# Correlation factor of a bound dopant-vacancy pair in the diamond lattice

A phosphorus atom in germanium moves when it exchanges places with a neighbouring vacancy. If the vacancy stays behind it, the next exchange can undo the move. The correlation factor $f$ measures how much of the motion survives.

## Model and conventions

- The pair never dissociates. The vacancy is on one of the four nearest-neighbour sites of the dopant, and time spent farther out during a ring passage is not counted.
- $w$ is the rate at which dopant and vacancy exchange places.
- $R$ is the **total** rate at which the vacancy moves round the six-membered rings to the other three nearest-neighbour sites. The crystal is unstrained, so the threefold axis along the pair makes these sites equivalent, and each is reached at rate $R/3$.
- All events are memoryless, with constant rates.
- $d$ is the bond length. The pair diffusivity is $D = f\,w\,d^2/6$, so $f=1$ means uncorrelated dopant jumps.

Let $\mathbf d_1,\dots,\mathbf d_4$ be the bond vectors from a site of one sublattice. They sum to zero, and $\mathbf d_i\cdot\mathbf d_j=-d^2/3$ for $i\neq j$. From the other sublattice the bond vectors are $-\mathbf d_j$.

## Wrong attempt

**This section is wrong. Its result must not be used.**

Just after an exchange the vacancy sits on the site that the dopant has left. Let $p$ be the probability that the next exchange takes the dopant back there. Let $q$ be the same probability when the vacancy starts on one of the other three sites.

From the site just left, the vacancy exchanges at rate $w$ or goes to each of three other sites at rate $R$:

$$p=\frac{w+3R\,q}{w+3R},\qquad q=\frac{R\,p}{w+R}.$$

Solving the pair of equations gives

$$p=\frac{w+R}{w+4R}.$$

A return has $\cos\theta=-1$, and each of the other jumps has $\cos\theta=+1/3$. The mean cosine between successive jumps is therefore

$$c=-p+\frac{1-p}{3}=-\frac{w}{w+4R},$$

and $f=(1+c)/(1-c)$ yields

$$f_{\text{wrong}}=\frac{2R}{2R+w}.$$

## The symptom

Let $w\to\infty$ at fixed $R$. The wrong formula gives $f_{\text{wrong}}\,w\to 2R$, hence $D\to R\,d^2/3$.

This limit can be found without a correlation factor. Exchanges are now so fast that, between two ring moves, the dopant is at either end of the pair's bond with equal probability. What diffuses is the midpoint of that bond.

A ring move carries the vacancy to another neighbour of the dopant, so the midpoint shifts by $(\mathbf d_j-\mathbf d_i)/2$ or, with the dopant at the other end, by $(\mathbf d_i-\mathbf d_j)/2$. Its squared length is

$$\frac{1}{4}\left(d^2+d^2+\frac{2d^2}{3}\right)=\frac{2d^2}{3}.$$

The two ends are equally likely and give opposite mean shifts, so successive shifts are uncorrelated. They occur at the total rate $R$, and

$$D\to\frac{1}{6}\,R\,\frac{2d^2}{3}=\frac{R\,d^2}{9}.$$

The wrong formula gives three times this value. A factor equal to the number of target sites points to the counting of ring moves.

## The faulty line

The fault is in the equations for $p$ and $q$. They assign the rate $R$ to each target site, so the vacancy leaves by ring moves at a total rate $3R$. By definition that total is $R$. The geometry and the step from $c$ to $f$ are sound.

## Mended derivation

**1. Return probability.** From the site just left, the vacancy exchanges at rate $w$ or makes a ring move at total rate $R$:

$$p=\frac{w+R\,q}{w+R}.$$

From one of the other sites it exchanges at rate $w$, reaches the return site at rate $R/3$, or reaches the remaining two sites at total rate $2R/3$. The last kind of move leaves $q$ unchanged, so

$$q=\frac{(R/3)\,p}{w+R/3}=\frac{R\,p}{3w+R}.$$

Substitution gives

$$p\left[(w+R)(3w+R)-R^2\right]=w(3w+R),$$

and the bracket equals $w(3w+4R)$. Thus

$$p=\frac{3w+R}{3w+4R}.$$

**2. Mean cosine.** After a jump $\mathbf d_i$, the next jump is $-\mathbf d_i$ with probability $p$, or $-\mathbf d_j$ with probability $(1-p)/3$ for each $j\neq i$. Because $\sum_{j\neq i}\mathbf d_j=-\mathbf d_i$, the mean next jump is $c\,\mathbf d_i$ with

$$c=-p+\frac{1-p}{3}=\frac{1-4p}{3}=-\frac{3w}{3w+4R}.$$

The same holds with all signs reversed when the jump starts on the other sublattice.

**3. Sum over later jumps.** Each jump fixes where the vacancy is left, so the jump directions form a Markov chain. The mean cosine between jumps $m$ steps apart is then $c^m$, and

$$f=1+2\sum_{m=1}^{\infty}c^m=\frac{1+c}{1-c}.$$

Inserting $c$ gives $f=4R/(4R+6w)$, that is

$$\boxed{f=\frac{2R}{2R+3w}}$$

**4. Limits.** For $R\to\infty$ the vacancy is randomised between exchanges and $f\to1$. For $w\to\infty$, $f\,w\to 2R/3$ and $D\to R\,d^2/9$, which agrees with the midpoint walk. Pair diffusion is then limited by $R$, and a still faster exchange does not speed it up.

The plot below shows $D$ in units of $R\,d^2$ against $w/R$, with $R$ and $d$ held fixed, for the correct $f$ and for the wrong formula. The two curves merge when exchange is slow. When it is fast, the correct one levels off at the midpoint-walk value 1/9, while the wrong one rises towards 1/3.

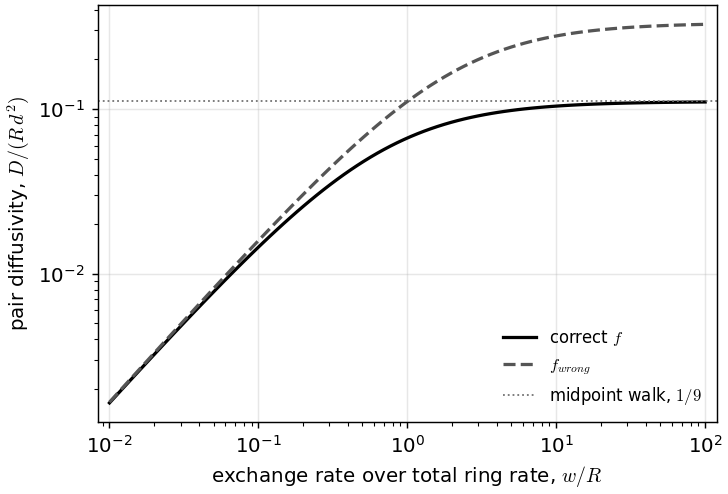

## Size of the error for a model pair

The ratio of the two formulas is

$$\frac{f_{\text{wrong}}}{f}=\frac{2R+3w}{2R+w}=1+\frac{2w}{2R+w}.$$

It lies between 1 and 3 and approaches 3 when exchange is fast.

For a model pair at 600 °C, take $w=\nu\,e^{-E_w/k_BT}$ and a rate to **one** site $r=\nu\,e^{-E_r/k_BT}$, so that $R=3r$. The assumed parameters are an attempt frequency $\nu$ of 10¹³ s⁻¹ for both processes, an exchange barrier $E_w$ of 0.5 eV and an effective ring barrier $E_r$ of 0.7 eV. The numbers below belong to this model.

| Quantity | Value |
|---|---|
| exchange rate $w$ | 1.30 × 10¹⁰ s⁻¹ |
| ring rate to one site $r$ | 9.11 × 10⁸ s⁻¹ |
| total ring rate $R=3r$ | 2.73 × 10⁹ s⁻¹ |
| correct $f$ | 0.123 |
| $f_{\text{wrong}}$ | 0.296 |
| $f_{\text{wrong}}/f$ | 2.41 |

At fixed $w$ and $d$, $D$ is proportional to $f$. The slip therefore overestimates the pair diffusivity by 141 %.

The slip also spoils the reverse calculation. Solving for the total ring rate from known $f$ and $w$ gives

$$R=\frac{3fw}{2(1-f)},$$

whereas the wrong formula gives $fw/[2(1-f)]$. That is one third of $R$ for every ratio $w/R$: it is the rate to one site, mislabelled as the total.